\section*{Lorentz local field, Clausius--Mossotti and Lorentz--Lorenz relations}

\subsection*{1. Premises and conventions}

SI units. $\mathbf E$ is the macroscopic field, averaged over volumes that hold many molecules. $\mathbf P$ is the dipole moment per volume, $N$ the number of molecules per volume, $\varepsilon$ the relative permittivity:
\begin{equation}
\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E .
\label{eq:macro}
\end{equation}

\begin{enumerate}
\item The molecules are identical, have no permanent dipole and respond linearly and isotropically. The field $\mathbf E_{\rm loc}$ at a molecule, produced by all sources except that molecule itself, induces
\begin{equation}
\mathbf p=\alpha\,\mathbf E_{\rm loc},\qquad \mathbf P=N\mathbf p .
\label{eq:micro}
\end{equation}
\item To its neighbours, each molecule acts as a point dipole.
\item A length $a$ exists such that matter farther than $a$ from a chosen molecule acts on it as a continuum of polarization $\mathbf P$, while $\mathbf E$ and $\mathbf P$ are uniform over the ball of radius $a$.
\item Inside the ball every neighbour carries the mean dipole $\mathbf p$. Correlations between dipole fluctuations and positions are dropped.
\item The sites inside the ball have cubic symmetry about the chosen molecule, or their mean distribution about it is isotropic.
\item For oscillating fields, retardation across the ball is dropped, and the relative permeability is 1.
\end{enumerate}

\subsection*{2. A symmetry lemma}

Let a $3\times3$ tensor $T$ be unchanged by half-turns about $x$, $y$, $z$ and by the threefold rotation that permutes $x\to y\to z\to x$.

The half-turn about $z$ reverses $x$ and $y$. It sends $T_{xz}$, $T_{zx}$, $T_{yz}$, $T_{zy}$ to their negatives, so these four vanish. The half-turn about $x$ does the same to $T_{xy}$ and $T_{yx}$. The threefold rotation makes the diagonal elements equal. Hence
\begin{equation}
T=\frac{\mathrm{tr}\,T}{3}\,\mathbf 1 .
\label{eq:lemma}
\end{equation}

A vector unchanged by the three half-turns vanishes, since each component is reversed by one of them.

Application to the molecule: take CH$_4$ as a regular tetrahedron with a nondegenerate electronic ground state. With C at the origin, the H atoms lie along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. The rotations above map this set onto itself. The permanent dipole is therefore zero and the polarizability tensor is a multiple of $\mathbf 1$, as premise 1 requires.

\subsection*{3. Splitting the local field}

Centre the ball on the chosen molecule. The macroscopic field at the centre is a linear superposition,
\begin{equation}
\mathbf E=\mathbf E_{\rm far}+\mathbf E_{\rm ball},
\end{equation}
where $\mathbf E_{\rm ball}$ comes from the ball's matter treated as a continuum, and $\mathbf E_{\rm far}$ from everything else: external sources and matter outside the ball.

The molecule feels the same far sources, but inside the ball it feels discrete neighbours. Their field is called $\mathbf E_{\rm near}$. Thus
\begin{equation}
\mathbf E_{\rm loc}=\mathbf E_{\rm far}+\mathbf E_{\rm near}
=\mathbf E-\mathbf E_{\rm ball}+\mathbf E_{\rm near}.
\label{eq:split}
\end{equation}

The ball is removed in thought. The polarization outside it keeps its value $\mathbf P$ and does not relax around an empty cavity.

\subsection*{4. Field of the continuum ball}

Put $z$ along $\mathbf P$. Uniform $\mathbf P$ has zero divergence, so the ball carries no bound volume charge. Its bound surface charge density is
\begin{equation}
\sigma(\theta)=\mathbf P\cdot\hat{\mathbf r}=P\cos\theta .
\end{equation}

A surface element $dA=a^2\sin\theta\,d\theta\,d\varphi$ at direction $\hat{\mathbf r}$ produces at the centre the field $-\hat{\mathbf r}\,\sigma\,dA/(4\pi\varepsilon_0a^2)$. The $x$ and $y$ components integrate to zero over $\varphi$. The $z$ component is
\begin{equation}
E_{{\rm ball},z}
=-\frac{P}{4\pi\varepsilon_0}\int_0^{2\pi}\!d\varphi\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta
=-\frac{P}{4\pi\varepsilon_0}\,2\pi\,\frac23
=-\frac{P}{3\varepsilon_0}.
\label{eq:ball}
\end{equation}

The radius $a$ has cancelled.

\subsection*{5. Field of the discrete neighbours}

A point dipole $\mathbf p$ at the origin has the potential $\phi=\mathbf p\cdot\mathbf r/(4\pi\varepsilon_0r^3)$. For $r>0$, taking $-\nabla\phi$ gives
\begin{equation}
\mathbf E_{\rm dip}(\mathbf r)=\frac{3(\mathbf p\cdot\mathbf r)\,\mathbf r-r^2\mathbf p}{4\pi\varepsilon_0r^5}.
\label{eq:dip}
\end{equation}

This is even in $\mathbf r$. A dipole at $\mathbf r_j$ therefore produces at the origin the field $\mathbf E_{\rm dip}(\mathbf r_j)$. Summing over neighbours with equal $\mathbf p$ (premise 4),
\begin{equation}
\mathbf E_{\rm near}=\frac{1}{4\pi\varepsilon_0}\,S\,\mathbf p,\qquad
S_{uv}=\sum_{r_j<a}\frac{3r_{j,u}r_{j,v}-r_j^2\delta_{uv}}{r_j^5}.
\end{equation}

\paragraph{Cubic sites.} The rotations of Section 2 map the set of sites in the ball onto itself, so $S$ is unchanged by them. By (\ref{eq:lemma}), $S=(\mathrm{tr}\,S/3)\mathbf 1$. Each term has trace $(3r_j^2-3r_j^2)/r_j^5=0$. Hence $S=0$.

\paragraph{Isotropic liquid.} Let $N g(r)$ be the mean density of neighbours at distance $r$ from the chosen molecule, with $g=0$ below a contact distance $d_0>0$. The mean of $S$ is
\begin{equation}
\langle S_{uv}\rangle=N\int_{d_0}^{a}\frac{g(r)}{r}\,dr
\int\left(3\hat r_u\hat r_v-\delta_{uv}\right)d\Omega .
\label{eq:liquid}
\end{equation}
By (\ref{eq:lemma}) and $\hat r_x^2+\hat r_y^2+\hat r_z^2=1$,
\begin{equation}
\int\hat r_u\hat r_v\,d\Omega=\frac{4\pi}{3}\delta_{uv}.
\end{equation}
The angular integral in (\ref{eq:liquid}) is then $4\pi\delta_{uv}-4\pi\delta_{uv}=0$. The radial integral is finite because $d_0>0$. Hence $\langle S\rangle=0$, whatever the shape of $g(r)$.

In the liquid, $\mathbf E_{\rm loc}$ below denotes the mean over configurations. In both cases $\mathbf E_{\rm near}=0$.

\subsection*{6. Lorentz local field}

Insert (\ref{eq:ball}) and $\mathbf E_{\rm near}=0$ in (\ref{eq:split}), then use (\ref{eq:macro}):
\begin{equation}
\mathbf E_{\rm loc}=\mathbf E+\frac{\mathbf P}{3\varepsilon_0}
=\mathbf E+\frac{\varepsilon-1}{3}\mathbf E
=\frac{\varepsilon+2}{3}\,\mathbf E .
\label{eq:lorentz}
\end{equation}

\subsection*{7. Clausius--Mossotti relation}

From (\ref{eq:micro}), $\mathbf P=N\alpha\mathbf E_{\rm loc}$. Replace the left side by (\ref{eq:macro}) and the right side by (\ref{eq:lorentz}):
\begin{equation}
\varepsilon_0(\varepsilon-1)\mathbf E=N\alpha\,\frac{\varepsilon+2}{3}\,\mathbf E .
\end{equation}
For $\mathbf E\neq0$, division by $\varepsilon_0(\varepsilon+2)\mathbf E$ along the field gives
\begin{equation}
\frac{\varepsilon-1}{\varepsilon+2}=\frac{N\alpha}{3\varepsilon_0}\equiv x .
\label{eq:cm}
\end{equation}

Solve for $\varepsilon$: $\varepsilon-1=x\varepsilon+2x$, so
\begin{equation}
\varepsilon=\frac{1+2x}{1-x},\qquad
\varepsilon-1=\frac{3x}{1-x},\qquad
\varepsilon+2=\frac{3}{1-x},\qquad 0\le x<1 .
\label{eq:inv}
\end{equation}

Setting $\mathbf E_{\rm loc}=\mathbf E$ instead would give $\varepsilon-1=3x$. The local field multiplies this by $1/(1-x)=(\varepsilon+2)/3$, the factor in (\ref{eq:lorentz}).

\subsection*{8. Molar form and density dependence}

Let $V_m=N_A/N$ be the molar volume. Multiply (\ref{eq:cm}) by $V_m$:
\begin{equation}
R\equiv V_m\,\frac{\varepsilon-1}{\varepsilon+2}=\frac{N_A\alpha}{3\varepsilon_0}.
\label{eq:molar}
\end{equation}
The density has dropped out: under the premises, $R$ has the same value in gas and liquid if $\alpha$ does.

Since $x=R/V_m$, expanding (\ref{eq:inv}) for $x<1$ gives
\begin{equation}
\varepsilon-1=3\frac{R}{V_m}+3\left(\frac{R}{V_m}\right)^2+\dots
\end{equation}
The first term is the dilute-gas response. The second is the first contribution of the local field.

For the temperature dependence at constant pressure, take $\alpha$ independent of $T$ and define $\beta=V_m^{-1}(\partial V_m/\partial T)_p$. Then $(\partial x/\partial T)_p=-\beta x$. From (\ref{eq:inv}),
\begin{equation}
x\frac{d\varepsilon}{dx}=\frac{3x}{(1-x)^2}=\frac{(\varepsilon-1)(\varepsilon+2)}{3},
\end{equation}
and therefore
\begin{equation}
\left(\frac{\partial\varepsilon}{\partial T}\right)_p=-\beta\,\frac{(\varepsilon-1)(\varepsilon+2)}{3}.
\label{eq:slope}
\end{equation}

\subsection*{9. Lorentz--Lorenz relation}

For fields at angular frequency $\omega$, the same steps hold for the amplitudes, with $\alpha(\omega)$ and $\varepsilon(\omega)$. Maxwell's equations with relative permeability 1 give $n^2=\varepsilon(\omega)$ for the refractive index $n$. Hence
\begin{equation}
\frac{n^2-1}{n^2+2}=\frac{N\alpha(\omega)}{3\varepsilon_0},\qquad
R(\omega)=V_m\frac{n^2-1}{n^2+2}=\frac{N_A\alpha(\omega)}{3\varepsilon_0}.
\label{eq:ll}
\end{equation}
$R(\omega)$ is the molar refraction.

A model for $\alpha(\omega)$: in each molecule a charge $q$ of mass $m_q$ is bound isotropically with angular frequency $\omega_0$, without damping. For a local field $F\cos\omega t$ along $z$, the displacement $s$ obeys
\begin{equation}
m_q\ddot s+m_q\omega_0^2s=qF\cos\omega t .
\end{equation}
The driven solution is $s=qF\cos\omega t/[m_q(\omega_0^2-\omega^2)]$. The dipole $qs$ gives
\begin{equation}
\alpha(\omega)=\frac{q^2/m_q}{\omega_0^2-\omega^2}
=\alpha(0)\,\frac{\omega_0^2}{\omega_0^2-\omega^2}.
\label{eq:osc}
\end{equation}

Let $x_0=N\alpha(0)/(3\varepsilon_0)$. Then $x(\omega)=x_0\omega_0^2/(\omega_0^2-\omega^2)$, and (\ref{eq:inv}) becomes
\begin{equation}
n^2-1=\frac{3x_0\omega_0^2}{\omega_0^2(1-x_0)-\omega^2}.
\label{eq:disp}
\end{equation}

The isolated oscillator has its pole at $\omega_0$. The medium has its pole at $\omega_L=\omega_0\sqrt{1-x_0}$, which is lower for $0<x_0<1$. For $\omega<\omega_L$ the right side of (\ref{eq:disp}) is positive, so $n$ is real and exceeds 1.

\subsection*{10. Illustration: a model of liquid CH$_4$ at $111\,\mathrm K$}

\paragraph{Inputs.} The molecular mass is $m=16.04\,\mathrm{amu}$. The model liquid has these assumed parameters:
\begin{itemize}
\item mass density at this temperature $\rho=420\,\mathrm{kg\,m^{-3}}$;
\item static polarizability volume $\alpha'=\alpha(0)/(4\pi\varepsilon_0)=2.6$ cubic \aa ngstr\"om;
\item oscillator energy $\hbar\omega_0=14\,\mathrm{eV}$;
\item thermal expansivity $\beta=0.0034\,\mathrm{K^{-1}}$.
\end{itemize}
The light has vacuum wavelength $\lambda=633\,\mathrm{nm}$. All results are those of the model.

\paragraph{Static response.} The number density is
\begin{equation}
N=\frac{\rho}{m}=15.8\,\mathrm{nm^{-3}},
\end{equation}
and the molar volume is $V_m=38.2\,\mathrm{cm^3\,mol^{-1}}$. With $\alpha(0)=4\pi\varepsilon_0\alpha'$,
\begin{equation}
x_0=\frac{4\pi N\alpha'}{3}=0.1717,\qquad
\varepsilon=\frac{1+2x_0}{1-x_0}=1.622.
\end{equation}

The local field is $(\varepsilon+2)/3=1.207$ times the macroscopic field. Without this factor, the permittivity would be $1+3x_0=1.515$. The static molar quantity in (\ref{eq:molar}) is $R(0)=6.559\,\mathrm{cm^3\,mol^{-1}}$.

The permittivity with the local field bends upward, away from the straight line $1+3x_0$, as the density grows. Both are plotted against $\rho$ up to the density of the model liquid, with $\alpha'$ fixed at 2.6 cubic \aa ngstr\"om. The expansion of Section 8 through second order, $1+3x_0+3x_0^2$, lies between them and recovers most of the difference.

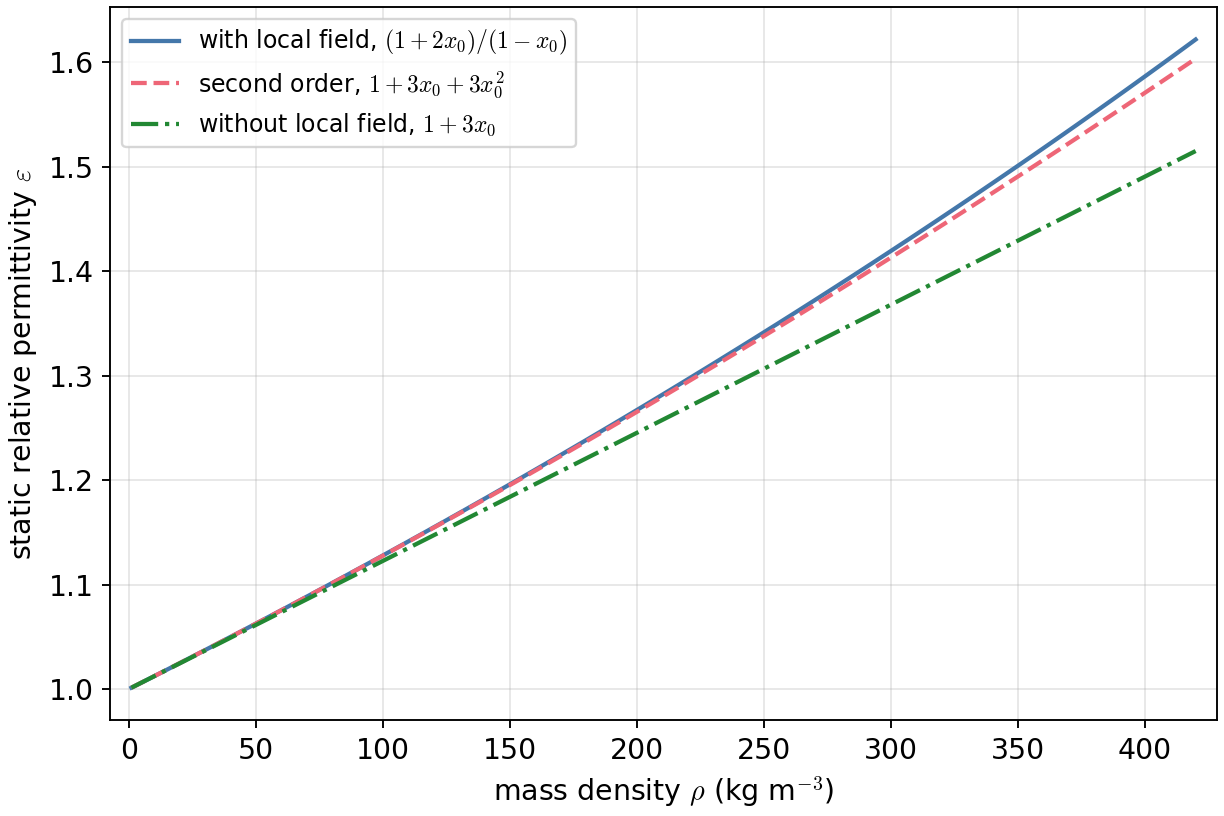

Equation (\ref{eq:slope}) gives
\begin{equation}
\left(\frac{\partial\varepsilon}{\partial T}\right)_p=-0.00255\,\mathrm{K^{-1}} .
\end{equation}
The sign is negative because expansion lowers $N$.

\paragraph{Optical response.} The photon energy is $\hbar\omega=hc/\lambda=1.959\,\mathrm{eV}$. The pole of the medium lies at $\hbar\omega_L=12.74\,\mathrm{eV}$, above the photon energy, so $n$ is real. Equations (\ref{eq:osc}) and (\ref{eq:ll}) give
\begin{equation}
x(\omega)=0.1752,\qquad n=1.279,\qquad
R(\omega)=6.690\,\mathrm{cm^3\,mol^{-1}} .
\end{equation}

\paragraph{Length scales.} The mean spacing is $N^{-1/3}=0.399\,\mathrm{nm}$, and the wavelength in the liquid is $\lambda/n=495\,\mathrm{nm}$. Their geometric mean, taken as the ball radius $a$, is $14.0\,\mathrm{nm}$. It exceeds the spacing, and falls short of the wavelength, by the same factor of $35.2$.